# Appendix: Diffusion tail of ligand outgassing

A volatile product that is spread evenly through a resist film on a sealed substrate leaves through the free surface. This appendix derives the outgoing flux and the fraction retained in the film at all times after the vacuum is applied. It then isolates the late-time tail and bounds its error.

## 1. Premises and conventions

The coordinate $z$ runs from the substrate at $z=0$ to the free surface at $z=h$. The concentration $c(z,t)$ counts product molecules per volume, and a flux is positive when it points towards the vacuum. The premises are these.

1. The film is laterally uniform and its thickness $h$ is constant, so the problem is one-dimensional.
2. The product moves by Fick's law, $j=-D\,\partial c/\partial z$, with a constant diffusion coefficient $D$.
3. Formation of the product is complete at $t=0$ and has left the uniform concentration $c_0$. For $t>0$ the product is neither formed, consumed nor trapped.
4. The substrate is sealed: $j(0,t)=0$.
5. The film surface is in sorption equilibrium with the gas above it according to Henry's law, and the pressure there is zero. Hence $c(h,t)=0$ for $t>0$.

Conservation of molecules, $\partial c/\partial t=-\partial j/\partial z$, together with Fick's law gives the diffusion equation $\partial c/\partial t=D\,\partial^2c/\partial z^2$. With the scaled variables

$$x=\frac{z}{h},\qquad \tau=\frac{Dt}{h^2},\qquad u=\frac{c}{c_0}$$

the problem contains no parameter:

$$u_\tau=u_{xx},\qquad u_x(0,\tau)=0,\qquad u(1,\tau)=0,\qquad u(x,0)=1. \tag{A1}$$

Subscripts denote partial derivatives. The initial value 1 and the surface value 0 disagree at the corner $x=1$, $\tau=0$. The initial condition is therefore imposed in the mean-square sense, $\int_0^1(u-1)^2dx\to0$ as $\tau\to0$.

**Uniqueness.** Let $w$ be the difference of two solutions of (A1) that are smooth up to both faces for $\tau>0$. Integration by parts gives

$$\frac{d}{d\tau}\int_0^1w^2dx=2\int_0^1w\,w_{xx}\,dx=2\big[w\,w_x\big]_0^1-2\int_0^1w_x^2\,dx=-2\int_0^1w_x^2\,dx\le0 .$$

The bracket vanishes because $w_x=0$ at $x=0$ and $w=0$ at $x=1$. The integral of $w^2$ starts from zero, cannot grow and cannot be negative, so $w=0$. A smooth solution found by any route is thus the solution.

## 2. Modes of the film

Insert a product $u=X(x)\,T(\tau)$ into the diffusion equation and divide by $XT$. The left side then depends on $\tau$ and the right side on $x$, so both equal a constant, written $-\mu$:

$$\frac{T'}{T}=\frac{X''}{X}=-\mu .$$

Multiply $X''=-\mu X$ by $X$ and integrate over the film. The boundary terms vanish as before, which leaves

$$\mu\int_0^1X^2dx=\int_0^1X'^2dx .$$

The right side is positive, since $X'=0$ throughout would make $X$ constant and the condition $X(1)=0$ would make that constant zero. Hence $\mu=k^2$ with $k>0$. The condition $X'(0)=0$ selects $X=\cos kx$, and $X(1)=0$ requires $\cos k=0$:

$$k_n=\Big(n+\tfrac12\Big)\pi=\frac{(2n+1)\pi}{2},\qquad n=0,1,2,\dots \tag{A2}$$

The time factor of mode $n$ is $e^{-k_n^2\tau}$.

**Orthogonality.** For $m\neq n$ the product formula for cosines gives

$$\int_0^1\cos k_mx\,\cos k_nx\,dx=\frac{\sin(k_m-k_n)}{2(k_m-k_n)}+\frac{\sin(k_m+k_n)}{2(k_m+k_n)}=0,$$

because $k_m-k_n=(m-n)\pi$ and $k_m+k_n=(m+n+1)\pi$. For $m=n$ the integral is $\tfrac12+\sin(2k_n)/(4k_n)=\tfrac12$.

**Completeness.** Extend a square-integrable function $g$ on $0<x<1$ evenly about $x=0$ and oddly about $x=1$. Then $g(x+2)=-g(-x)=-g(x)$, so the extension has period 4. Its Fourier series contains no sines, because it is even. It contains no cosine $\cos(m\pi x/2)$ with even $m$, because such a term keeps its sign under $x\to x+2$. The remaining terms are the functions $\cos k_nx$, and the series converges to $g$ in mean square. With coefficients

$$g_n=2\int_0^1g(x)\cos k_nx\,dx$$

Parseval's theorem reads

$$\int_0^1g^2\,dx=\frac12\sum_{n=0}^\infty g_n^2. \tag{A3}$$

## 3. Concentration profile

For the initial profile $g=1$ the coefficients are

$$a_n=2\int_0^1\cos k_nx\,dx=\frac{2\sin k_n}{k_n}=\frac{2(-1)^n}{k_n}.$$

The candidate solution is therefore

$$u(x,\tau)=\sum_{n=0}^\infty\frac{2(-1)^n}{k_n}\cos(k_nx)\,e^{-k_n^2\tau}. \tag{A4}$$

For $\tau\ge\tau_0>0$, every derivative of the terms is bounded by a power of $k_n$ times $e^{-k_n^2\tau_0}$. These bounds have a finite sum, so the series may be differentiated term by term up to both faces. It satisfies the diffusion equation and both boundary conditions, since each term does. As to the initial condition, (A3) gives

$$\int_0^1(u-1)^2dx=\frac12\sum_{n=0}^\infty a_n^2\big(1-e^{-k_n^2\tau}\big)^2 .$$

Each term tends to zero as $\tau\to0$ and is bounded by $a_n^2/2$, whose sum is 1 by (A3). The whole sum then tends to zero by dominated convergence. By uniqueness, (A4) is the solution.

## 4. Outgoing flux

The flux into the vacuum is $J(t)=-D\,\partial c/\partial z$ at $z=h$, or $J=-(Dc_0/h)\,u_x(1,\tau)$. Differentiating (A4) gives

$$-u_x(1,\tau)=\sum_{n=0}^\infty2(-1)^n\sin(k_n)\,e^{-k_n^2\tau}=2\sum_{n=0}^\infty e^{-k_n^2\tau},$$

since $\sin k_n=(-1)^n$. In the original variables

$$\boxed{J(t)=\frac{2Dc_0}{h}\sum_{n=0}^\infty\exp\!\left[-\frac{(2n+1)^2\pi^2Dt}{4h^2}\right]} \tag{A5}$$

All modes enter the flux with equal weight.

## 5. Retained fraction

The fraction still in the film is $f=\int_0^1u\,dx$. Integrating (A4) term by term produces a second factor $\sin k_n/k_n=(-1)^n/k_n$, so

$$f(t)=\sum_{n=0}^\infty\frac{2}{k_n^2}e^{-k_n^2\tau}=\frac{8}{\pi^2}\sum_{n=0}^\infty\frac{1}{(2n+1)^2}\exp\!\left[-\frac{(2n+1)^2\pi^2Dt}{4h^2}\right]. \tag{A6}$$

Two checks follow. Parseval's theorem for $g=1$ states $\sum_n2/k_n^2=1$, so $f(0)=1$ and

$$\sum_{n=0}^\infty\frac1{(2n+1)^2}=\frac{\pi^2}{8}. \tag{A7}$$

Differentiation of (A6) gives $df/d\tau=-2\sum_ne^{-k_n^2\tau}$. Hence $-c_0h\,df/dt=J$: the loss from the film equals the flux through its surface.

## 6. The late-time tail

Factor the term $n=0$ out of both series. The exponents relative to it follow from $[(2n+1)^2-1]/4=n(n+1)$:

$$f=\frac{8}{\pi^2}e^{-\pi^2\tau/4}\,(1+\varepsilon_f),\qquad \varepsilon_f=\sum_{n=1}^\infty\frac{e^{-n(n+1)\pi^2\tau}}{(2n+1)^2},$$

$$J=\frac{2Dc_0}{h}e^{-\pi^2\tau/4}\,(1+\varepsilon_J),\qquad \varepsilon_J=\sum_{n=1}^\infty e^{-n(n+1)\pi^2\tau}.$$

Let $q=e^{-2\pi^2\tau}$. Since $n(n+1)\ge2$ for $n\ge1$, each exponential in $\varepsilon_f$ is at most $q$, and (A7) sums the remaining weights. Since also $n(n+1)\ge2n$, a geometric series bounds $\varepsilon_J$. Thus

$$0<\varepsilon_f\le\Big(\frac{\pi^2}{8}-1\Big)q,\qquad 0<\varepsilon_J\le\frac{q}{1-q}. \tag{A8}$$

Both corrections vanish as $\tau\to\infty$, which proves the tail laws

$$\boxed{f(t)\simeq\frac{8}{\pi^2}\exp\!\left[-\frac{\pi^2Dt}{4h^2}\right],\qquad J(t)\simeq\frac{2Dc_0}{h}\exp\!\left[-\frac{\pi^2Dt}{4h^2}\right]} \tag{A9}$$

Here $\simeq$ means that the ratio of the two sides tends to 1. The decay time of the tail is

$$t_1=\frac{4h^2}{\pi^2D}, \tag{A10}$$

so doubling the thickness at fixed $D$ makes it four times longer. The prefactor $8/\pi^2$ is the share of the initial content carried by the slowest mode. A straight line fitted to the tail of $\ln f$ against $t$ therefore meets $t=0$ at $\ln(8/\pi^2)$, below the initial value $\ln f(0)=0$.

The loss rate per retained molecule is

$$\frac{J}{c_0hf}=\frac{1}{t_1}\,\frac{1+\varepsilon_J}{1+\varepsilon_f}.$$

Each term of $\varepsilon_J$ exceeds the matching term of $\varepsilon_f$, so this rate lies above $1/t_1$ at every finite time and tends to it.

Setting the tail law for $f$ equal to a target fraction $f_*<8/\pi^2$ gives the time

$$t_*=t_1\ln\frac{8}{\pi^2f_*}. \tag{A11}$$

At $t_*$ the full series gives $f_*(1+\varepsilon_f)$, with $\varepsilon_f$ bounded by (A8).

## 7. Link to the early flux

At small $\tau$ many terms of (A5) contribute. A second form of the same sum shows what they add up to. Define

$$G(s)=\sum_{n=-\infty}^{\infty}e^{-\pi^2\tau(n+s)^2},$$

a smooth function of $s$ with period 1. Its Fourier coefficients are integrals over one period. The sum over $n$ joins these periods into the whole line:

$$\int_0^1G(s)e^{-2\pi iks}ds=\int_{-\infty}^{\infty}e^{-\pi^2\tau y^2}e^{-2\pi iky}dy=\frac{e^{-k^2/\tau}}{\sqrt{\pi\tau}} .$$

At $s=\tfrac12$ the Fourier factor is $e^{i\pi k}=(-1)^k$. The terms $n$ and $-1-n$ of $G(\tfrac12)$ are equal, so the sum in (A5) is half of $G(\tfrac12)$. This gives

$$J(t)=c_0\sqrt{\frac{D}{\pi t}}\;B(\tau),\qquad B(\tau)=1+2\sum_{k=1}^\infty(-1)^ke^{-k^2/\tau}. \tag{A12}$$

The series in $B$ alternates in sign and its terms decrease in magnitude, so $1-2e^{-1/\tau}<B<1$. As $\tau\to0$ the flux approaches $c_0\sqrt{D/(\pi t)}$, which does not contain $h$: the sealed substrate enters through the terms with $k\ge1$.

In scaled form $-df/d\tau=B(\tau)/\sqrt{\pi\tau}$. Integrate this from zero, where $f=1$, and use $e^{-1/s}\le e^{-1/\tau}$ for $s\le\tau$. The released fraction then obeys

$$2\sqrt{\frac{\tau}{\pi}}\,\big(1-2e^{-1/\tau}\big)<1-f<2\sqrt{\frac{\tau}{\pi}} . \tag{A13}$$

Outgassing thus begins with a flux proportional to $t^{-1/2}$ and ends with the exponential (A9). Both are limits of the single function (A5).

The full flux passes from the early law to the tail law near $\tau=$ 0.2, where all three curves almost coincide. Plotted is the scaled flux $Jh/(Dc_0)$ against $\tau$, both on logarithmic axes; in these variables no parameter remains to be fixed. Away from the crossover, the tail law falls below the full series at early times, and the early law stays above it at late times.

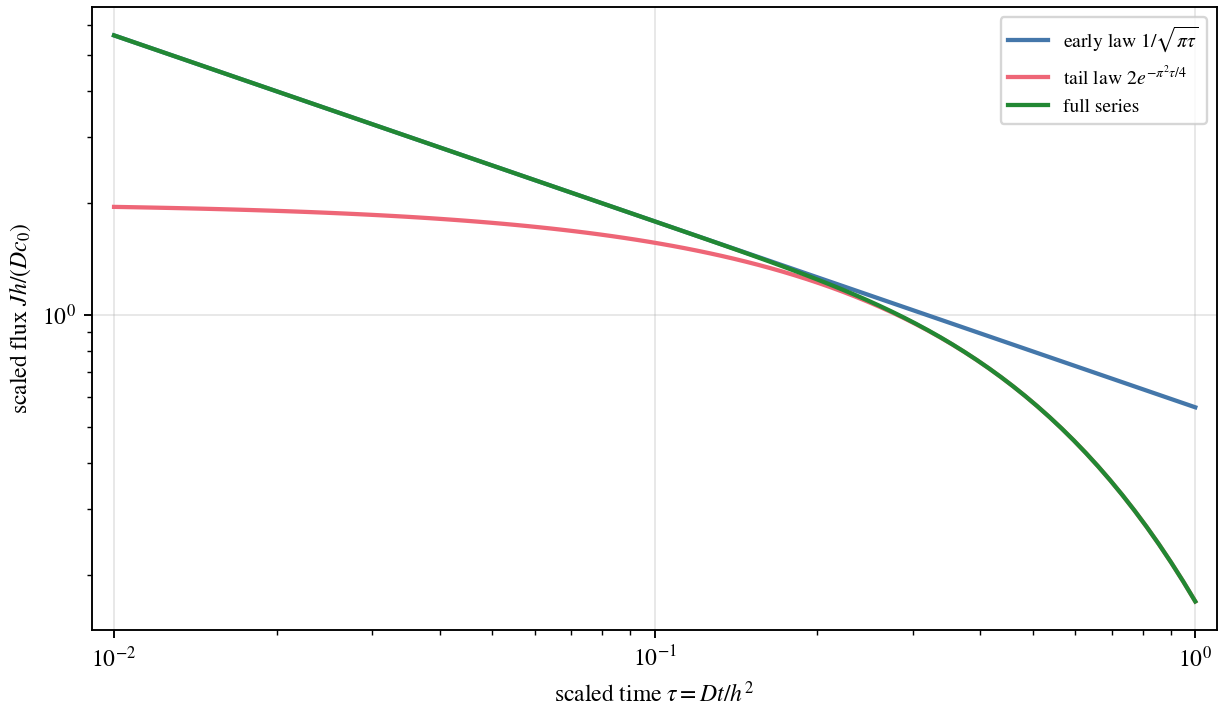

## 8. Mean residence time

The fraction of molecules that leave between $t$ and $t+dt$ is $J\,dt/(c_0h)=-df$. The mean time of departure is therefore

$$\bar t=-\int_0^\infty t\,\frac{df}{dt}\,dt=\int_0^\infty f\,dt .$$

The boundary term $tf$ vanishes at both ends, at late times because $f$ decays exponentially. All terms of (A6) are positive and may be integrated one by one, which gives $\bar t=(h^2/D)\sum_n2/k_n^4$.

To evaluate the sum, apply (A3) to $g=1-x$. Integration by parts yields $g_n=2(1-\cos k_n)/k_n^2=2/k_n^2$, and $\int_0^1(1-x)^2dx=\tfrac13$. Hence $\sum_n2/k_n^4=\tfrac13$ and

$$\bar t=\frac{h^2}{3D}. \tag{A14}$$

## 9. Illustration: water leaving a zirconium-oxo film during vacuum transfer

Consider a model zirconium-oxo film of thickness 30 nm that spends 120 s in a vacuum transfer. Water is distributed evenly in it when the transfer starts, and premises 1 to 5 hold. The assumed diffusion coefficient of water in the film is 2 × 10⁻¹⁴ cm²/s, and the assumed initial water concentration is 10²¹ cm⁻³. The results below belong to this model.

The diffusion time is $h^2/D=$ 450 s, so the scaled transfer time is $\tau=$ 0.267. The tail decays with $t_1=$ 182 s, and the mean residence time is $\bar t=$ 150 s.

| Quantity at the end of the transfer | Tail law (A9) | Full series |
|---|---|---|
| Retained fraction of the water, in percent | 41.98 | 42.00 |
| Flux into the vacuum, in cm⁻² s⁻¹ | 6.905 × 10¹² | 6.941 × 10¹² |

The relative correction to the retained fraction is $\varepsilon_f=$ 5.8 × 10⁻⁴, below its bound 0.0012 from (A8). For the flux it is $\varepsilon_J=$ 0.0052, below its bound 0.0052.

Per area, the film starts with $c_0h=$ 3.00 × 10¹⁵ cm⁻² water molecules and still holds 1.26 × 10¹⁵ cm⁻² when the transfer ends. To bring the retained fraction down to 0.01, (A11) requires $t_*=$ 802 s in vacuum, which is 6.68 times the transfer time. If the film enters the next chamber at once after the transfer, it carries the retained 42.0 percent of its initial water with it, and the release there continues along the same tail as long as the premises hold.